RAMSEY'S SEPARATED-FIELD FORMULA AND THE EFFECTIVE INTERROGATION TIME

Two equal pulses of an oscillating field, each of length τ and separated by a field-free interval T, take a two-level atom from its lower to its upper state with a probability P that oscillates as the frequency of the field is varied. These oscillations are the Ramsey fringes. We derive P from the Schrödinger equation, and from P the time that sets the width of the central fringe. At each line marked "Predict", write down an answer before you read on.

1. Premises and conventions

Premise 1 (two levels). The atom has two orthonormal states |e⟩ and |g⟩ with constant energies +ħω₀/2 and −ħω₀/2, where ω₀ > 0. Its state c_e|e⟩ + c_g|g⟩ obeys the Schrödinger equation, with no decay, no dephasing and no coupling to further states.

Columns list the e component first and the g component second. Matrices are written row by row, so the two Pauli matrices we need are

σx = [[0, 1], [1, 0]],   σz = [[1, 0], [0, −1]].

With 𝟙 for the unit matrix, multiplication gives σx² = σz² = 𝟙 and σxσz = −σzσx.

Premise 2 (rotating drive). A field of angular frequency ω enters the Hamiltonian as

H(t) = (ħ/2) [[ω₀, Ω(t) e^(−iωt)], [Ω(t) e^(iωt), −ω₀]],   (1)

with Ω(t) real. For a coupling ħΩ(t) cos(ωt) σx, equation (1) is what remains when the term in e^(iωt) is dropped from the upper right element and its conjugate from the lower left. This is the rotating-wave approximation, and we take (1) as the definition of the model.

Premise 3 (rectangular pulses). Ω(t) equals a constant Ω > 0, the Rabi frequency, for 0 < t < τ and for τ + T < t < T + 2τ. It is zero in between. Thus T runs from the end of the first pulse to the start of the second.

Premise 4 (one oscillator). The phase ωt in (1) runs on through the interval T, and no extra phase is added to the second pulse.

Premise 5 (preparation and readout). The atom is in |g⟩ at t = 0, and P is the value of |c_e|² at t = T + 2τ.

The detuning Δ and the generalized Rabi frequency W are defined by

Δ = ω − ω₀,   W = √(Ω² + Δ²).   (2)

The quantities ω, ω₀, Ω, Δ and W are angular frequencies. The detuning in hertz is δ = Δ/(2π).

2. Removing the oscillation from the Hamiltonian

With (1), the Schrödinger equation reads

i dc_e/dt = (ω₀/2) c_e + (Ω(t)/2) e^(−iωt) c_g,
i dc_g/dt = (Ω(t)/2) e^(iωt) c_e − (ω₀/2) c_g.

Predict: Which phase factors, taken out of c_e and c_g, make the exponentials disappear? Should they turn at the frequency of the atom or at that of the field?

The exponentials contain ω, so the two factors must differ by e^(−iωt). Sharing this equally between the components, we put

c_e = u e^(−iωt/2),   c_g = v e^(iωt/2).   (3)

Every term of the first equation now carries e^(−iωt/2), and every term of the second carries e^(iωt/2). Cancelling these factors leaves

i du/dt + (ω/2) u = (ω₀/2) u + (Ω(t)/2) v,
i dv/dt − (ω/2) v = (Ω(t)/2) u − (ω₀/2) v.

Move the terms in ω to the right and use (2). The column χ = (u, v) then obeys

i dχ/dt = Kχ,   K = (Ω(t) σx − Δ σz)/2.   (4)

This description is called the rotating frame. Since |u| = |c_e| and |v| = |c_g|, probabilities can be read directly from χ. By Premise 4 the one transformation (3) serves for the whole sequence, and by Premise 3 the matrix K is constant within each of its three stages. A stage of length t therefore multiplies χ by exp(−iKt).

3. One pulse

Predict: Square the matrix K that acts during a pulse. What does the result do to the power series of exp(−iKτ)?

The mixed terms cancel because σx and σz anticommute:

K² = [Ω² σx² + Δ² σz² − ΩΔ(σxσz + σzσx)]/4 = (W²/4) 𝟙.

The matrix n = (2/W)K thus satisfies n² = 𝟙. In the series of exp(−inWτ/2) every even power of n is 𝟙 and every odd power is n. The even terms sum to a cosine and the odd terms to a sine:

U_p = exp(−iKτ) = C 𝟙 − iS (Ω σx − Δ σz)/W,   (5)

where C = cos(Wτ/2) and S = sin(Wτ/2). Written out,

U_p = [[a, −ib], [−ib, a*]],   a = C + i(Δ/W)S,   b = (Ω/W)S.   (6)

The star denotes the complex conjugate, and b is real. From (2) we have |a|² + b² = C² + S² = 1, so the pulse preserves the norm.

Acting on the initial column (0, 1), the pulse gives (−ib, a*). The probability of excitation by a single pulse is therefore Rabi's formula,

p = b² = (Ω/W)² sin²(Wτ/2),   (7)

and the probability of staying in the same state is |a|² = 1 − p.

4. The field-free interval

Predict: With the field off, the populations stay fixed. Does χ stay fixed too? If it changes, at what rate?

Setting Ω(t) = 0 in (4) gives K = −Δσz/2. This matrix is diagonal, so its exponential is taken element by element:

U_f = [[e^(iΔT/2), 0], [0, e^(−iΔT/2)]].   (8)

The moduli of u and v are unchanged, but u gains the phase ΔT relative to v. Because ΔT = ωT − ω₀T, this is the phase by which the oscillator has run ahead of the atom during the interval.

5. The second pulse and the Ramsey formula

K is bounded, so χ is continuous when the field is switched on or off. The final column is then U_p U_f U_p applied to (0, 1), with the earliest stage on the right.

Predict: The atom can reach |e⟩ by changing state in the first pulse or in the second. Use (6) and (8) to write the amplitude of each path as a product of three factors.

On the first path the atom goes from g to e in the first pulse (factor −ib), waits in e (factor e^(iΔT/2)) and stays in e during the second pulse (factor a). On the second path it stays in g during the first pulse (factor a*), waits in g (factor e^(−iΔT/2)) and goes to e in the second pulse (factor −ib).

Matrix multiplication adds these two products. Just before the second pulse the column is

(−ib e^(iΔT/2), a* e^(−iΔT/2)),

and the first row of U_p turns it into the final amplitude

u = −ib [a e^(iΔT/2) + a* e^(−iΔT/2)].   (9)

The two terms in the bracket are complex conjugates, so their sum is twice the real part of either. With a from (6),

Re[a e^(iΔT/2)] = C cos(ΔT/2) − (Δ/W) S sin(ΔT/2),

where the minus sign comes from i² = −1 in the product of the two imaginary parts. Taking P = |u|² and inserting b, C and S gives Ramsey's separated-field formula:

P = 4 (Ω/W)² sin²(Wτ/2) × [cos(Wτ/2) cos(ΔT/2) − (Δ/W) sin(Wτ/2) sin(ΔT/2)]².   (10)

Within Premises 1 to 5 it holds for any Δ, Ω, τ and T, since no expansion has been made. Both W and the product Δ sin(ΔT/2) are even in Δ, so P is even in Δ: the pattern is symmetric about resonance.

Predict: Without using (10), say what P must be for T = 0, and what it must be for Δ = 0.

For T = 0 the pulses join into one of length 2τ, so P must be (7) with τ replaced by 2τ. Equation (10) gives 4(Ω/W)²S²C² = (Ω/W)² sin²(Wτ), as required.

For Δ = 0 the matrix U_f is 𝟙, so the interval has no effect and the pulses again act as one. Equation (10) gives 4 sin²(Ωτ/2) cos²(Ωτ/2) = sin²(Ωτ), whatever the value of T.

6. Envelope and fringe phase

Write a in polar form, a = √(1 − p) e^(iφ). The bracket in (9) becomes 2√(1 − p) cos(ΔT/2 + φ), and with b² = p we obtain

P = A cos²Φ,   A = 4p(1 − p),   Φ = ΔT/2 + φ.   (11)

The envelope A and the phase φ belong to a single pulse and do not contain T. Each of the two paths has probability p(1 − p), so adding probabilities would give A/2. The remainder of (11), which is (A/2) cos 2Φ, is the interference of the paths.

For Wτ < π the real part C of a is positive. We can then choose φ between −π/2 and π/2, and (6) gives

φ = arctan[(Δ/W) tan(Wτ/2)].   (12)

Predict: Which single-pulse probability p gives the tallest fringes, and what is the smallest pulse area Ωτ that produces it on resonance?

Completing the square gives A = 1 − (1 − 2p)². The envelope takes its largest value, 1, at p = 1/2. On resonance p = sin²(Ωτ/2), which first reaches 1/2 at Ωτ = π/2. A pulse of this area is called a π/2 pulse, and two of them give P = 1 at Δ = 0.

7. The effective interrogation time

If φ were absent from (11), the fringe phase would be ΔT/2, and twice its slope against Δ would be T. We define the effective interrogation time T_eff as the same quantity with φ included: T_eff = 2(dΦ/dΔ) at Δ = 0.

Predict: For π/2 pulses, is T_eff equal to the gap T, to the distance T + τ between the pulse centres, to the full length T + 2τ, or to none of these?

W differs from Ω by terms of second order in Δ, and the arctangent equals its argument to first order. For 0 < Ωτ < π, equation (12) therefore gives φ = (Δ/Ω) tan(Ωτ/2) to first order in Δ. Inserting this in Φ,

T_eff = T + (2/Ω) tan(Ωτ/2).   (13)

For π/2 pulses the tangent is tan(π/4) = 1 and Ω = π/(2τ), so

T_eff = T + 2/Ω = T + 4τ/π.   (14)

The answer is none of the three. Since 2 < π < 4, the effective time lies between T + τ and T + 2τ.

8. The shape of the central fringe

From here on both pulses are π/2 pulses. Introduce the scaled detuning x = Δ/Ω, so that W = Ω√(1 + x²). The condition Wτ < π for (12) becomes |x| < √3. The symbol O(xⁿ) stands for a remainder bounded by a constant times |x|ⁿ as x tends to zero.

Predict: At which powers of x do φ − x and 1 − A begin? Use the symmetry of each under a change of sign of Δ, and the fact that A is at its maximum at p = 1/2.

Expanding the square root gives

Wτ/2 = (π/4)√(1 + x²) = π/4 + πx²/8 + O(x⁴),
Δ/W = x − x³/2 + O(x⁵).

For a small angle η we have tan(π/4 + η) = 1 + 2η + O(η²). With η = πx²/8 + O(x⁴), the argument of the arctangent in (12) is

[x − x³/2][1 + πx²/4] + O(x⁵) = x + (π/4 − 1/2)x³ + O(x⁵).

The series arctan y = y − y³/3 + O(y⁵) subtracts a further x³/3, so

φ = x − κx³ + O(x⁵),   κ = 5/6 − π/4.   (15)

For the envelope use sin²(π/4 + η) = 1/2 + η + O(η³) and (Ω/W)² = 1 − x² + O(x⁴) in (7):

p = (1/2)[1 − (1 − π/4)x²] + O(x⁴).

Then 1 − 2p = (1 − π/4)x² + O(x⁴), and squaring gives

A = 1 − (1 − π/4)² x⁴ + O(x⁶).   (16)

The phase thus departs from x at third order, and the envelope departs from 1 at fourth order.

By (14), ΔT/2 + x = ΔT_eff/2, so Φ = ΔT_eff/2 + (φ − x). The slope of cos² is at most 1 in magnitude, and its value lies between 0 and 1. Replacing A by 1 therefore changes P by at most 1 − A, and dropping φ − x changes it by at most |φ − x|:

|P − cos²(ΔT_eff/2)| ≤ (1 − A) + |φ − x|.

The right side does not contain T, and by (15) and (16) its leading term is κ|x|³. For |Δ| ≪ Ω we have found

P = cos²(ΔT_eff/2) + O(x³).   (17)

The step from (10) to (17) replaces A by 1 and φ by x, and the figure shows how far this holds for π/2 pulses with T = 4τ, an interval short enough to show each fringe (P is even in Δ, so only x ≥ 0 is drawn). The full formula and cos²(ΔT_eff/2) nearly coincide over the central fringe and are still close at the neighbouring maximum. Beyond about x = 1 the true fringes shrink under the envelope A and drift out of step with (17), whose fringes keep their full height and a fixed spacing.

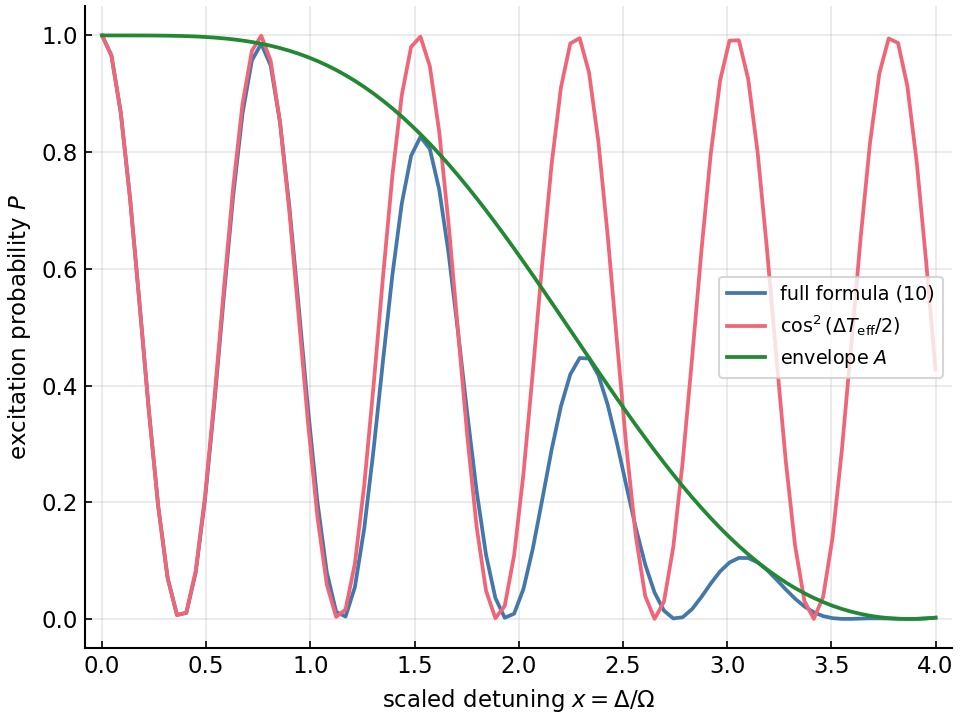

9. The width of the central fringe

Predict: Find the full width at half maximum from (17), first in angular frequency and then in hertz. What condition on τ and T keeps the half-maximum points inside the range |Δ| ≪ Ω?

The cosine squared falls from 1 to 1/2 when its argument reaches ±π/4, that is at Δ = ±π/(2T_eff). The two points are π/T_eff apart in angular frequency. Dividing by 2π gives the width in hertz:

FWHM = 1/(2T_eff).   (18)

To the same order the central fringe ends in zeros at δ = ±1/(2T_eff), and the neighbouring maxima lie at δ = ±1/T_eff.

At the half-maximum points, |x| is π/(2T_eff) divided by π/(2τ). Call this ratio ε:

ε = τ/T_eff.

The condition for (18) is therefore ε ≪ 1, which is the same as τ ≪ T.

The expansions also give the first correction to the width. At the half-maximum point x is of order ε, so A = 1 + O(ε⁴) by (16). Because cos²Φ has a nonzero slope at π/4, the condition A cos²Φ = 1/2 requires Φ = π/4 + O(ε⁴). Now use (15), together with ΔT_eff/2 = πx/(4ε):

πx/(4ε) − κx³ = π/4 + O(ε⁴).

Putting the leading solution x = ε into the cubic term gives x = ε[1 + (4κ/π)ε³ + O(ε⁴)]. Since 4κ/π = 10/(3π) − 1,

FWHM = [1 + (10/(3π) − 1) ε³ + O(ε⁴)]/(2T_eff).   (19)

10. Why each pulse counts as 2τ/π

A second derivation shows how each instant of the sequence contributes to (14). Treat the term −Δσz/2 of (4) as a perturbation, and let θ(t) be the integral of Ω(t) from 0 to t. The angle θ rises from 0 to π/2 in the first pulse, stays at π/2 during the interval, and rises to π in the second pulse.

At Δ = 0 the evolution up to time t is

R(θ) = exp(−iθσx/2) = cos(θ/2) 𝟙 − i sin(θ/2) σx,

and the state is (u, v) = (−i sin(θ/2), cos(θ/2)).

Predict: The perturbation shifts the phase of u relative to v. When one of the two amplitudes is zero, such a shift is an overall phase and changes no probability. Which function of θ will weight each instant?

The unperturbed amplitude to end in |g⟩ is cos(π/2) = 0. First-order time-dependent perturbation theory lets the perturbation act once, at time t, between two unperturbed evolutions. The final amplitude in |g⟩ is then

v = i(Δ/2) ∫ ⟨g| R(π − θ) σz R(θ) |g⟩ dt + O(Δ²),

with the integral taken over the whole sequence. Anticommutation gives σz R(θ) = R(−θ) σz, and σz|g⟩ = −|g⟩. The matrix element is therefore −⟨g|R(π − 2θ)|g⟩ = −cos(π/2 − θ) = −sin θ, and

v = −i(Δ/2) ∫ sin θ dt + O(Δ²).

To second order in Δ, P = 1 − |v|² equals 1 − (Δ/2)²(∫ sin θ dt)², while (17) gives 1 − (Δ/2)² T_eff². The integral is positive, so

T_eff = ∫ sin θ(t) dt.   (20)

The weight sin θ equals 2|u||v| in the unperturbed state. It is 1 during the interval, which contributes T. In the first pulse θ = Ωt, and the integral of sin(Ωt) from 0 to τ is [1 − cos(π/2)]/Ω = 2τ/π. In the second pulse the weight falls from 1 to 0 along the mirror image of that curve and contributes another 2τ/π. The sum is T + 4τ/π, in agreement with (14).

11. Numerical illustration: a caesium fountain

We model a fountain in which a Cs atom crosses a field region on its way up and crosses the same region again on its way down. Two of its levels are taken to obey Premises 1 to 5, and the motion enters through the times τ and T alone. The time between the crossings is T = 0.5 s. Each crossing is treated as a π/2 pulse with an assumed length τ = 10 ms, so the results below are those of this model. No value of ω₀ is needed, because (10) depends on it through Δ alone.

Predict: Estimate the width of the central fringe. Will it lie above or below the width that (18) gives with T in place of T_eff, namely 1.0000 Hz?

The π/2 condition fixes the Rabi frequency:

Ω = π/(2τ) = 157.1 rad/s,   Ω/(2π) = 25.0 Hz.

The two pulses add 4τ/π = 12.73 ms to the interrogation time. Equations (14) and (18) give

T_eff = 0.51273 s,   FWHM = 0.9752 Hz.

The width lies below the value for T alone, which exceeds it by 2.55 %. Counting both pulses in full would give 1/[2(T + 2τ)] = 0.9615 Hz, which falls short of it by 1.40 %.

The expansion parameter is ε = 0.0195, and the cubic term in (19) predicts a relative increase of the width over (18) of 4.53 × 10⁻⁷. Solving P = 1/2 numerically with the full formula (10) gives a relative increase of 4.49 × 10⁻⁷.

The table compares the full formula with the fringe (17) and with a fringe that leaves out the contribution of the pulses.

δ (Hz)    x = Δ/Ω    P from (10)    cos²(ΔT_eff/2)    cos²(ΔT/2)
0.25      0.01       0.8464         0.8464            0.8536
0.50      0.02       0.4800         0.4800            0.5000
0.75      0.03       0.1259         0.1259            0.1464
4.00      0.16       0.9746         0.9746            1.0000
10.00     0.40       0.8495         0.8484            1.0000
20.00     0.80       0.4988         0.4854            1.0000

Predict: In the last three rows the product δT is a whole number, so cos²(ΔT/2) = 1. Is the fall of P in these rows due mainly to the envelope or to the phase added by the pulses?

It is due mainly to the phase. In these rows (11) reduces to P = A cos²φ. In the last row the envelope is still A = 0.9831, whereas φ = 0.7781 rad gives cos²φ = 0.5073. There x is no longer much less than 1, and cos²(ΔT_eff/2) differs from (10) by 0.013. The first three rows lie within the central fringe, and in them the largest difference between (10) and cos²(ΔT_eff/2), with T_eff = T + 4τ/π, is 8.5 × 10⁻⁷.